\section*{Tavis--Cummings model: collective coupling and dark states}

\textbf{Problem.} $N$ two-level emitters of equal transition frequency are coupled to one resonator mode. (a) Show that the number of excitations is conserved. (b) Find all eigenstates with one excitation. (c) Find the time evolution of a single photon and of a single excited emitter. (d) For equal couplings and at resonance, find the levels with two excitations. (e) Show that the symmetric levels become harmonic as $N$ grows. (f) Add damping to the one-excitation sector. (g) Evaluate the results for a model ensemble of nitrogen-vacancy (NV) type on a coplanar resonator.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The field is a single mode of angular frequency $\omega_c$, with $[a,a^\dagger]=1$.
\item There are $N\ge 2$ emitters at fixed positions. Each has a lower state $|{\downarrow}\rangle$ and an upper state $|{\uparrow}\rangle$, separated by the same energy $\hbar\omega_a$. The emitters have no direct interaction with one another. For emitter $j$ we write $\sigma_j^+=|{\uparrow}\rangle\langle{\downarrow}|$ and $\sigma_j^-=(\sigma_j^+)^\dagger$; operators of different emitters commute.
\item The coupling is linear in the field and is taken in rotating-wave form: the terms $a\sigma_j^-$ and $a^\dagger\sigma_j^+$ are omitted from the model. The coupling constants $g_j$ are complex angular frequencies, not all zero.
\item The system is closed in parts (a) to (e).
\end{enumerate}

The state $|0\rangle$, with no photon and all emitters in the lower state, is the zero of energy. The Hamiltonian is then
\begin{equation}
\frac{H}{\hbar}=\omega_c\,a^\dagger a+\omega_a\,n_e+\sum_{j=1}^N\left(g_j\,a\,\sigma_j^+ +g_j^*\,a^\dagger\sigma_j^-\right),
\qquad n_e=\sum_{j=1}^N\sigma_j^+\sigma_j^- .
\label{eq:H}
\end{equation}
The detuning is $\Delta=\omega_a-\omega_c$.

\subsection*{(a) Conservation of the excitation number}

Define $M=a^\dagger a+n_e$. The first two terms of \eqref{eq:H} commute with $M$. From $[a^\dagger a,a]=-a$ and $[n_e,\sigma_j^+]=\sigma_j^+$ we obtain
\begin{equation}
[M,a\sigma_j^+]=-a\sigma_j^+ +a\sigma_j^+=0 ,
\end{equation}
and the adjoint of this equation gives $[M,a^\dagger\sigma_j^-]=0$. Hence $[H,M]=0$, and $H$ can be diagonalised separately in each eigenspace, or sector, of $M$.

The sector $M=0$ contains the single state $|0\rangle$. The sector $M=1$ has dimension $N+1$, since the excitation is either a photon or sits on one of the emitters. In the sector $M=2$ there are two photons, or one photon and one excited emitter, or two different excited emitters, because $(\sigma_j^+)^2=0$. Its dimension is $1+N+N(N-1)/2$.

\subsection*{(b) The one-excitation sector}

Use the orthonormal basis $|c\rangle=a^\dagger|0\rangle$ and $|e_j\rangle=\sigma_j^+|0\rangle$. Applying \eqref{eq:H} gives
\begin{equation}
\frac{H}{\hbar}|c\rangle=\omega_c|c\rangle+\sum_j g_j|e_j\rangle ,\qquad
\frac{H}{\hbar}|e_j\rangle=\omega_a|e_j\rangle+g_j^*|c\rangle .
\label{eq:action}
\end{equation}

\textbf{Bright state.} The first equation shows that the photon is coupled to one particular superposition of emitter states. Normalising it defines the bright state and the collective coupling:
\begin{equation}
\boxed{\;|B\rangle=\frac1G\sum_j g_j|e_j\rangle ,\qquad G=\Big(\sum_j|g_j|^2\Big)^{1/2}=g\sqrt N\;}
\label{eq:bright}
\end{equation}
Here $g$ is the root mean square of the $|g_j|$, which is their common value when they are equal. Multiply the second equation of \eqref{eq:action} by $g_j/G$ and sum over $j$. Since $\sum_j|g_j|^2/G=G$, the result is
\begin{equation}
\frac{H}{\hbar}|c\rangle=\omega_c|c\rangle+G|B\rangle ,\qquad
\frac{H}{\hbar}|B\rangle=\omega_a|B\rangle+G|c\rangle .
\label{eq:pair}
\end{equation}
This step uses the equality of the transition frequencies, which allows $\omega_a$ to be taken out of the sum. The plane spanned by $|c\rangle$ and $|B\rangle$ is therefore invariant under $H$.

\textbf{Dark states.} For a general emitter state $|D\rangle=\sum_j d_j|e_j\rangle$, equation \eqref{eq:action} gives
\begin{equation}
\frac{H}{\hbar}|D\rangle=\omega_a|D\rangle+\Big(\sum_j g_j^*d_j\Big)|c\rangle
=\omega_a|D\rangle+G\,\langle B|D\rangle\,|c\rangle .
\end{equation}
Every emitter state orthogonal to $|B\rangle$ is thus an eigenstate without any photon component:
\begin{equation}
\boxed{\;H|D\rangle=\hbar\omega_a|D\rangle\quad\text{if}\quad\sum_j g_j^*d_j=0\;}
\label{eq:dark}
\end{equation}
This is one nontrivial linear condition on $N$ amplitudes. Its solutions form a space of dimension $N-1$, the dark states, whose frequency $\omega_a$ depends neither on the couplings nor on $\omega_c$.

To construct a basis, number the emitters so that $g_1\ne0$, and put $G_k^2=\sum_{j\le k}|g_j|^2$. For $k=1,\dots,N-1$ define
\begin{equation}
|D_k\rangle=\frac{1}{G_kG_{k+1}}\Big(g_{k+1}^*\sum_{j\le k}g_j|e_j\rangle-G_k^2\,|e_{k+1}\rangle\Big).
\end{equation}
The condition in \eqref{eq:dark} holds because $g_{k+1}^*G_k^2-G_k^2g_{k+1}^*=0$. The bracket has squared norm $|g_{k+1}|^2G_k^2+G_k^4=G_k^2G_{k+1}^2$, so the state is normalised. For $l>k$, the amplitudes of $|D_l\rangle$ on the first $k+1$ emitters are proportional to $g_j$, and the same condition gives $\langle D_l|D_k\rangle=0$.

\textbf{Polaritons.} The two remaining eigenstates lie in the invariant plane. In the basis $(|c\rangle,|B\rangle)$, equation \eqref{eq:pair} reads
\begin{equation}
\frac{H}{\hbar}=\frac{\omega_a+\omega_c}{2}\,\mathbf 1+K,\qquad
K=\begin{pmatrix}-\Delta/2&G\\ G&\Delta/2\end{pmatrix}.
\end{equation}
The matrix $K$ is traceless and satisfies $K^2=(\Omega/2)^2\,\mathbf 1$ with $\Omega=\sqrt{\Delta^2+4G^2}$. Its eigenvalues are therefore $\pm\Omega/2$, and the eigenfrequencies are
\begin{equation}
\omega_\pm=\frac{\omega_a+\omega_c}{2}\pm\frac12\sqrt{\Delta^2+4G^2}.
\label{eq:pol}
\end{equation}
Define $\theta$ in $(0,\pi/2)$ by $\cos2\theta=\Delta/\Omega$ and $\sin2\theta=2G/\Omega$. Substitution into $K$ and the addition theorems show that the eigenvectors, called polaritons, are
\begin{equation}
|+\rangle=\sin\theta\,|c\rangle+\cos\theta\,|B\rangle ,\qquad
|-\rangle=\cos\theta\,|c\rangle-\sin\theta\,|B\rangle .
\end{equation}
At resonance they are $(|c\rangle\pm|B\rangle)/\sqrt2$, and their splitting is $2G=2g\sqrt N$. The two polaritons and the $N-1$ dark states exhaust the $N+1$ dimensions of the sector. The characteristic polynomial of its Hamiltonian $H_1$ is accordingly
\begin{equation}
\det\Big(\omega\,\mathbf 1-\frac{H_1}{\hbar}\Big)=(\omega-\omega_a)^{N-1}\left[(\omega-\omega_c)(\omega-\omega_a)-G^2\right].
\end{equation}

\subsection*{(c) Time evolution}

Because $K^2$ is a multiple of the identity, the even and odd terms of the exponential series can be summed separately:
\begin{equation}
e^{-iKt}=\cos\frac{\Omega t}{2}\,\mathbf 1-\frac{2i}{\Omega}\,K\sin\frac{\Omega t}{2}.
\label{eq:exp}
\end{equation}
The mean frequency contributes an overall phase. A photon present at $t=0$ is therefore found in the bright state with probability
\begin{equation}
P_B(t)=\left|\langle B|e^{-iKt}|c\rangle\right|^2=\frac{4G^2}{\Omega^2}\sin^2\frac{\Omega t}{2}.
\end{equation}
At resonance the transfer is complete at $t=\pi/(2G)$, a time that falls as $N^{-1/2}$ at fixed $g$. The dark states stay empty, since they are eigenstates orthogonal to $|c\rangle$.

If instead emitter $j$ is excited at $t=0$, the initial state has weight $|\langle B|e_j\rangle|^2=|g_j|^2/G^2$ in the bright state, and the rest lies in the dark space. The two off-diagonal elements of \eqref{eq:exp} are equal, so the probability of finding a photon is $(|g_j|^2/G^2)P_B(t)$. For equal couplings it cannot exceed $1/N$, and the weight $1-1/N$ remains in the dark space at all times.

\subsection*{(d) Two excitations with equal couplings}

Let $\omega_a=\omega_c=\omega_0$ and $g_j=g\,e^{i\varphi_j}$ with $g>0$. Absorbing the phase $e^{i\varphi_j}$ into the upper state of emitter $j$ leaves the operator algebra unchanged and makes every coupling equal to $g$. With $S^\pm=\sum_j\sigma_j^\pm$,
\begin{equation}
\frac{H}{\hbar}=\omega_0M+W,\qquad W=g\left(aS^+ +a^\dagger S^-\right).
\label{eq:W}
\end{equation}
The energies in the sector $M=2$ are $\hbar(2\omega_0+\lambda)$, where $\lambda$ is an eigenvalue of $W$.

\textbf{Symmetric levels.} The operator $W$ commutes with every permutation of the emitters, so it maps symmetric states into symmetric states. The normalised symmetric emitter states with zero, one and two excitations are
\begin{equation}
|S_0\rangle=|{\downarrow}\cdots{\downarrow}\rangle ,\quad
|S_1\rangle=\frac{1}{\sqrt N}\sum_j\sigma_j^+|S_0\rangle ,\quad
|S_2\rangle=\sqrt{\frac{2}{N(N-1)}}\sum_{i<j}\sigma_i^+\sigma_j^+|S_0\rangle .
\end{equation}
By definition $S^+|S_0\rangle=\sqrt N\,|S_1\rangle$. When $S^+$ acts on $|S_1\rangle$, the terms that raise the same emitter twice vanish and each pair of different emitters occurs twice, so
\begin{equation}
S^+|S_1\rangle=\frac{2}{\sqrt N}\sum_{i<j}\sigma_i^+\sigma_j^+|S_0\rangle=\sqrt{2(N-1)}\,|S_2\rangle .
\end{equation}
Write $|n,S_k\rangle$ for $n$ photons together with the emitter state $|S_k\rangle$, and use $a|n\rangle=\sqrt n\,|n-1\rangle$. In the basis $|2,S_0\rangle$, $|1,S_1\rangle$, $|0,S_2\rangle$ the Hermitian operator $W$ has the matrix
\begin{equation}
W_s=g\begin{pmatrix}0&\sqrt{2N}&0\\ \sqrt{2N}&0&\sqrt{2(N-1)}\\ 0&\sqrt{2(N-1)}&0\end{pmatrix}.
\end{equation}
Expansion of the determinant along the first row gives
\begin{equation}
\det(\lambda\,\mathbf 1-W_s)=\lambda\left[\lambda^2-2(N-1)g^2\right]-2Ng^2\lambda=\lambda\left[\lambda^2-(4N-2)g^2\right].
\end{equation}
Measured from $2\omega_0$, the symmetric levels therefore lie at
\begin{equation}
\boxed{\;\lambda_0=0,\qquad\lambda_\pm=\pm g\sqrt{4N-2}\;}
\label{eq:two}
\end{equation}
Solving the eigenvalue equation of $W_s$ for each of these levels and normalising gives
\begin{align}
|\lambda_0\rangle&=\frac{\sqrt{N-1}\,|2,S_0\rangle-\sqrt N\,|0,S_2\rangle}{\sqrt{2N-1}},\label{eq:v0}\\
|\lambda_\pm\rangle&=\frac{\sqrt N\,|2,S_0\rangle\pm\sqrt{2N-1}\,|1,S_1\rangle+\sqrt{N-1}\,|0,S_2\rangle}{\sqrt{4N-2}}.\label{eq:vpm}
\end{align}

\textbf{The other levels, for $N\ge3$.} Summing $[\sigma_j^-,\sigma_j^+]=1-2\sigma_j^+\sigma_j^-$ over the emitters gives
\begin{equation}
[S^-,S^+]=N-2n_e .
\label{eq:comm}
\end{equation}
A dark state has $S^-|D_k\rangle=0$ and $n_e=1$, so $S^-S^+|D_k\rangle=(N-2)|D_k\rangle$. The normalised states $a^\dagger|D_k\rangle$ and $S^+|D_k\rangle/\sqrt{N-2}$ are thus mapped into each other by $W$, with matrix element $g\sqrt{N-2}$. This yields the levels $\lambda=\pm g\sqrt{N-2}$, each $(N-1)$-fold degenerate.

Among the $N(N-1)/2$ states with two excited emitters and no photon, the $N$ orthogonal states $|0,S_2\rangle$ and $S^+|D_k\rangle$ span the image under $S^+$ of the states $|e_j\rangle$. A state orthogonal to this image is annihilated by $S^-$, and it is annihilated by $a$ because it has no photon. There are thus $N(N-3)/2$ further levels at $\lambda=0$. The total, $3+2(N-1)+N(N-3)/2$, equals the dimension found in (a), so the spectrum is complete.

\subsection*{(e) The harmonic limit}

With $b=S^-/\sqrt N$, equations \eqref{eq:W} and \eqref{eq:comm} become
\begin{equation}
W=G\left(ab^\dagger+a^\dagger b\right),\qquad [b,b^\dagger]=1-\frac{2n_e}{N}.
\end{equation}
Define a harmonic reference system by replacing $b$ with a boson operator $\beta$, where $[\beta,\beta^\dagger]=1$, and $n_e$ with $\beta^\dagger\beta$. The operators $p_\pm=(a\pm\beta)/\sqrt2$ are independent bosons, and they diagonalise its Hamiltonian:
\begin{equation}
\frac{H_{\rm ref}}{\hbar}=(\omega_0+G)\,p_+^\dagger p_+ +(\omega_0-G)\,p_-^\dagger p_- .
\end{equation}
Its one-quantum levels coincide with \eqref{eq:pol} at resonance. Its two-quantum levels lie at $0$ and $\pm2G$ from $2\omega_0$. The middle level of \eqref{eq:two} agrees with this for every $N$, while each outer level is displaced towards the centre by the anharmonicity
\begin{equation}
U=2G-g\sqrt{4N-2}=2G\left(1-\sqrt{1-\frac1{2N}}\right)=\frac{G}{N\left(1+\sqrt{1-1/(2N)}\right)}.
\label{eq:U}
\end{equation}
The last step uses $1-\sqrt{1-x}=x/(1+\sqrt{1-x})$. On the upper branch the first excitation thus costs $\hbar(\omega_0+G)$ and the second $\hbar(\omega_0+G-U)$; on the lower branch the costs are $\hbar(\omega_0-G)$ and $\hbar(\omega_0-G+U)$. Since $1-x<\sqrt{1-x}<1$ for $0<x<1$,
\begin{equation}
\boxed{\;\frac{1}{2N}<\frac UG<\frac{2}{4N-1}\;}
\end{equation}
Hence $NU/G\to1/2$ as $N\to\infty$. At fixed $g$ the splitting grows as $2g\sqrt N$, while the anharmonicity vanishes as $g/(2\sqrt N)$.

The eigenvectors converge as well. The coefficients in \eqref{eq:vpm} tend to $(1/2,\pm1/\sqrt2,1/2)$, which are those of $(p_\pm^\dagger)^2|0\rangle/\sqrt2$. The coefficients in \eqref{eq:v0} tend to $(1/\sqrt2,0,-1/\sqrt2)$, which are those of $p_+^\dagger p_-^\dagger|0\rangle$.

\subsection*{(f) Damping in the one-excitation sector}

Allow arbitrary $g_j$ again and keep $\Delta=0$. As a further premise, the mode and each emitter decay into separate Markovian reservoirs at zero temperature, with energy decay rates $\kappa$ for the mode and $\gamma$ for each emitter. The Lindblad equation for the density operator is then
\begin{equation}
\dot\rho=-\frac i\hbar\left(H_{\rm eff}\rho-\rho H_{\rm eff}^\dagger\right)+\kappa\,a\rho a^\dagger+\gamma\sum_j\sigma_j^-\rho\,\sigma_j^+ ,
\end{equation}
where $H_{\rm eff}=H-i\hbar(\kappa\,a^\dagger a+\gamma\,n_e)/2$. Let the initial state contain at most one excitation. No term raises $M$, and the last two terms are then proportional to $|0\rangle\langle0|$. The one-excitation block of $\rho$ therefore evolves under $H_{\rm eff}$ alone.

This amounts to replacing $\omega_c$ by $\omega_0-i\kappa/2$ and $\omega_a$ by $\omega_0-i\gamma/2$ in \eqref{eq:action}. The replacement is the same for all emitters, so the separation into bright and dark states survives. The dark populations decay at the rate $\gamma$, independently of $\kappa$. In the plane of $|c\rangle$ and $|B\rangle$,
\begin{equation}
\frac{H_{\rm eff}}{\hbar}=\Big(\omega_0-\frac{i\Gamma}{2}\Big)\mathbf 1+K',\qquad
K'=\begin{pmatrix}-i(\kappa-\gamma)/4&G\\ G&i(\kappa-\gamma)/4\end{pmatrix},
\end{equation}
with $\Gamma=(\kappa+\gamma)/2$. The traceless matrix $K'$ has the square $G'^2\,\mathbf 1$, and the complex eigenfrequencies are
\begin{equation}
\tilde\omega_\pm=\omega_0-\frac{i\Gamma}{2}\pm G',\qquad G'=\sqrt{G^2-\frac{(\kappa-\gamma)^2}{16}} .
\end{equation}
For $G>|\kappa-\gamma|/4$ the quantity $G'$ is real, and the population of either polariton decays at the rate $\Gamma$. The summation that gave \eqref{eq:exp} now gives, for an initial photon,
\begin{equation}
P_B(t)=\frac{G^2}{G'^2}\,e^{-\Gamma t}\sin^2G't .
\label{eq:PB}
\end{equation}
We define strong coupling by $2G'>\Gamma$, a splitting larger than the decay rate. Squaring this condition gives $16G^2>(\kappa-\gamma)^2+(\kappa+\gamma)^2$, which with $G^2=Ng^2$ is
\begin{equation}
N>N_{\min}=\frac{\kappa^2+\gamma^2}{8g^2}.
\label{eq:Nmin}
\end{equation}

\subsection*{(g) Numerical illustration: a model NV ensemble}

\textbf{Model.} A semiconductor crystal containing NV-type defects lies on a coplanar resonator of frequency $\omega_0/2\pi=2.87$~GHz. All other parameters are assumed, and the results are those of the model.

Each defect is taken to be a spin 1 with dimensionless spin operators $s_x,s_y,s_z$, Hamiltonian $\hbar\omega_0s_z^2$ and an assumed Land\'e factor $g_s=2$. Its zero-field splitting is thereby assumed to equal the resonator frequency. The magnetic field of the mode is $B_0\,\mathbf f(\mathbf r)(a+a^\dagger)$, and we assume that $\mathbf f$ equals the unit vector along $x$ at every defect. The Zeeman coupling of one defect is then $g_s\mu_BB_0(a+a^\dagger)s_x$.

In terms of the eigenstates $|m\rangle$ of $s_z$, choose
\begin{equation}
|{\downarrow}\rangle=|m{=}0\rangle ,\qquad |{\uparrow}\rangle=\frac{|m{=}1\rangle+|m{=}{-1}\rangle}{\sqrt2}.
\end{equation}
The spin-1 matrices give $s_x|{\downarrow}\rangle=|{\uparrow}\rangle$ and $s_x|{\uparrow}\rangle=|{\downarrow}\rangle$. The third state, $(|m{=}1\rangle-|m{=}{-1}\rangle)/\sqrt2$, is annihilated by $s_x$ and is taken to be empty. Each defect is thus a two-level emitter with $s_x=\sigma^+ +\sigma^-$, and premise 3 leads to \eqref{eq:H} with $\hbar g=g_s\mu_BB_0$.

Define the mode volume by $V=\int|\mathbf f|^2\,d^3r$. We take the permeability to be $\mu_0$ throughout and half of the zero-point energy $\hbar\omega_0/2$ to reside in the magnetic field. Since $\langle0|(a+a^\dagger)^2|0\rangle=1$, this means $B_0^2V/(2\mu_0)=\hbar\omega_0/4$, and so
\begin{equation}
B_0=\sqrt{\frac{\mu_0\hbar\omega_0}{2V}},\qquad g=\frac{g_s\mu_BB_0}{\hbar}.
\end{equation}

\textbf{Couplings.} An assumed mode volume $V=0.01$~mm$^3$ gives $B_0=3.46 \times 10^{-10}$~T and $g/2\pi=9.68$~Hz. The defects are assumed to fill a volume of $0.001$~mm$^3$ at a density of $1.0 \times 10^{18}$~cm$^{-3}$, so that $N=1.0 \times 10^{12}$. Equation \eqref{eq:bright} gives
\begin{equation}
G/2\pi=9.68\ \text{MHz}.
\end{equation}

\textbf{One excitation.} By \eqref{eq:pol}, the polaritons of the closed system lie at $2860.3$~MHz and $2879.7$~MHz. The $N-1$ dark states lie midway between them, at $2.87$~GHz.

Compared with the uncoupled frequencies $\omega_c$ and $\omega_a$, which cross at $\Delta=0$, the polaritons \eqref{eq:pol} are pushed apart and never come closer than $2G/2\pi=19.4$~MHz. The figure shows these levels of the closed system, measured from $\omega_a$, as the resonator is tuned with $\omega_a$ and $G/2\pi=9.68$~MHz held fixed. The dark states stay at $\omega_a$ for every detuning, and far from resonance one polariton approaches them while the other approaches the uncoupled mode.

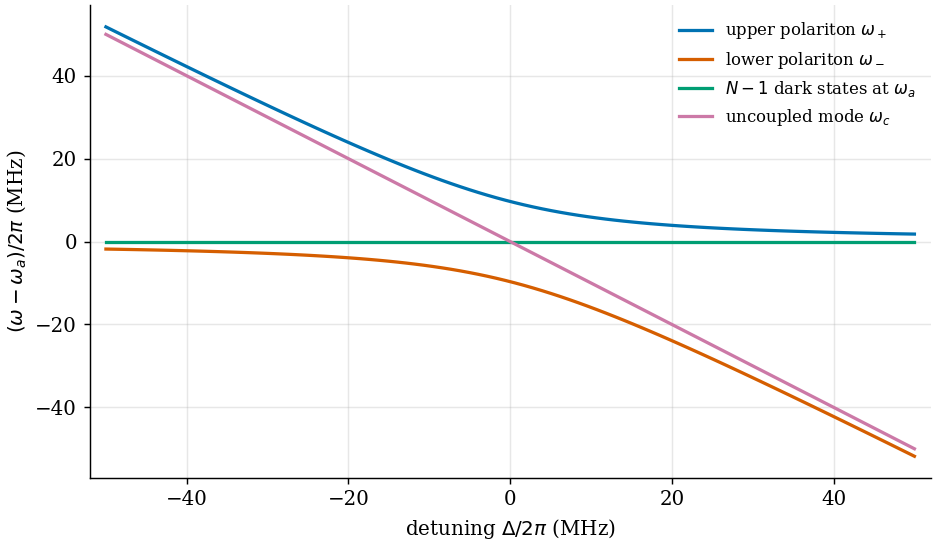

With assumed decay rates $\kappa/2\pi=1$~MHz and $\gamma/2\pi=0.2$~MHz, the polaritons decay at the rate given by $\Gamma/2\pi=0.60$~MHz. Equation \eqref{eq:Nmin} gives $N_{\min}=1.39 \times 10^{9}$, so the ensemble is strongly coupled, whereas a single defect is not. At $t=\pi/(2G')=25.8$~ns, equation \eqref{eq:PB} gives the probability $P_B=0.908$ that an initial photon is stored in the bright state.

\textbf{Two excitations.} By \eqref{eq:two}, the symmetric levels of the closed system lie at $0$ and $\pm19.4$~MHz from $2\omega_0/2\pi=5.74$~GHz. Equation \eqref{eq:U} gives
\begin{equation}
U/2\pi=4.84 \times 10^{-6}\ \text{Hz},\qquad U/\Gamma=8.1 \times 10^{-12}.
\end{equation}
The polariton splitting $2G'$ of the model is thus $32.2$ times the decay rate $\Gamma$, while its symmetric two-excitation levels differ from those of two coupled harmonic oscillators by at most the fraction $8.1 \times 10^{-12}$ of that rate.